Dear Marta,

You asked how rough the regrowth front is when its trailing parts reach the fluorine-rich layer. The relation "roughness scales with the local velocity" gives a wrong answer there, and the conserved time lag behind it gives the right one.

MODEL AND CONVENTIONS

The silicon is held at 600 °C, so the velocity does not change with time. The coordinate z points along the motion of the front, and fluorine begins at z = 0. The roughness has a long wavelength and there is no lateral coupling: each column of the front obeys dz/dt = v(z), with the same v for all columns. The height difference h is the position of the leading column minus that of the trailing column at the same instant, and h(z) means h when the trailing column is at z.

Before the layer, v = v₀. For 0 ≤ z ≤ w the fluorine retards the front according to

  1/v(z) = (1 + A z/w)/v₀,

and beyond w the velocity stays at v₀/(1 + A). I assume v₀ = 1 nm/s, w = 20 nm and A = 4. The height difference before the layer is h₀ = 15 nm. The numbers below belong to this model.

WRONG ATTEMPT (its result is false)

(W1) The time lag between the columns is conserved: τ = h₀/v₀.
(W2) With the trailing column at z, the lag is τ = h(z)/v(z).
(W3) Hence h(z) = h₀ v(z)/v₀.
(W4) At z = 0 the velocity is v₀, so h(0) = h₀ = 15 nm. The front enters the layer with its roughness unchanged.

THE SYMPTOM

If (W4) were true, the leading column would be at z = h₀, inside the ramp, when the trailing column is at z = 0. To get there from z = 0 it needs the time

  ∫₀^h₀ dz/v(z) = (h₀/v₀)(1 + A h₀/(2w)) = 37.5 s.

The lag fixed in (W1) is 15 s. The attempt contradicts its own first line.

THE FAULTY LINE

It is (W2). It gives the whole interval between the columns the velocity at its trailing end. Here h₀ is comparable with w, and the leading column is already deep in the ramp while the trailing one still moves at v₀.

MENDED DERIVATION

Define T(z) as the integral of dz/v(z) from a fixed starting point. For each column dT/dt = (1/v)(dz/dt) = 1, so the difference of T between two columns is constant:

(1) ∫ dz′/v(z′), taken from z to z + h(z), equals τ = h₀/v₀.

This holds for any size of h. With both columns in the ramp, the integral gives

(2) (1 + A z/w) h + A h²/(2w) = h₀.

Write q = 1 + A z/w = v₀/v(z). The positive root is

(3) h(z) = (w/A) [√(q² + 2(A h₀/w)) − q].

At z = 0, where q = 1,

  h(0) = (w/A) [√(1 + 2(A h₀/w)) − 1] = 8.23 nm.

This is less than w, so the leading column is indeed in the ramp, as (2) requires.

WHERE THE SIMPLE RELATION COMES FROM

The leading column is where the trailing one will be a time τ later. Since d²z/dt² = v v′, with v′ = dv/dz, a Taylor expansion within the ramp gives

(4) h = v τ + ½ v v′ τ² + …

The first term is the simple relation, h(z)/h₀ = v(z)/v₀. The second term divided by the first is v′τ/2. At the start of the ramp, with the derivative taken on the fluorine side, its magnitude is A h₀/(2w). The strength A of the retardation therefore counts as well as the ratio h₀/w.

SIZE OF THE ERROR

For your front A h₀/(2w) = 1.50, so the first correction exceeds the term it corrects. The attempt gives 15 nm instead of 8.23 nm, which is too large by 82 %. For h₀ = 1 nm on the same ramp, A h₀/(2w) is 0.10, and the simple relation is too large by 9.2 %.

Once both columns are beyond the ramp, v is uniform between them. Equation (1) then gives

  h = h₀/(1 + A) = 3 nm,

which agrees with the simple relation whatever the size of h₀. The error thus belongs to the passage through the ramp, and it leaves no trace in the height difference on the plateau.

The two curves part before the trailing column reaches the fluorine, are furthest apart when it enters the ramp, and meet again where the ramp ends. They show the height difference from the conserved lag (1) and from the simple relation against the position z of the trailing column, for h₀ = 15 nm, w = 20 nm and A = 4.

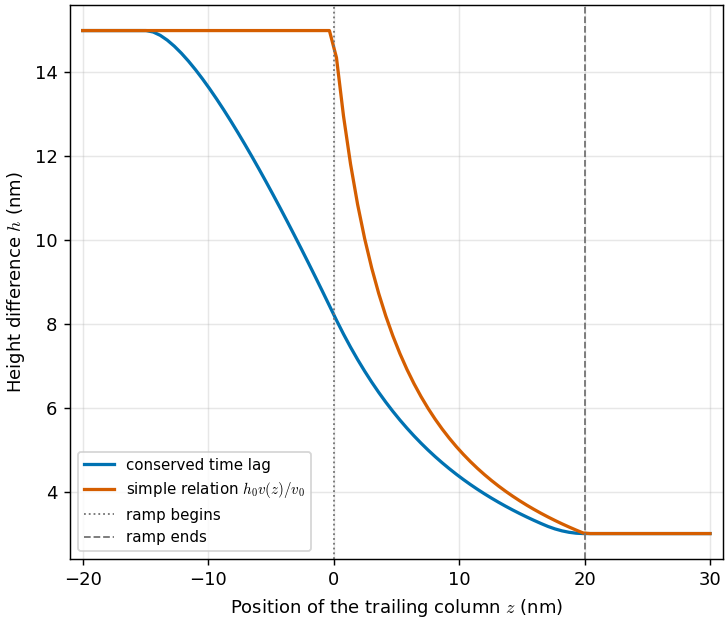

To predict the roughness at a stop inside the ramp, use (3) as long as both columns are there. If the leading column has passed w, return to (1) and split the integral at w.

Yours,
Anton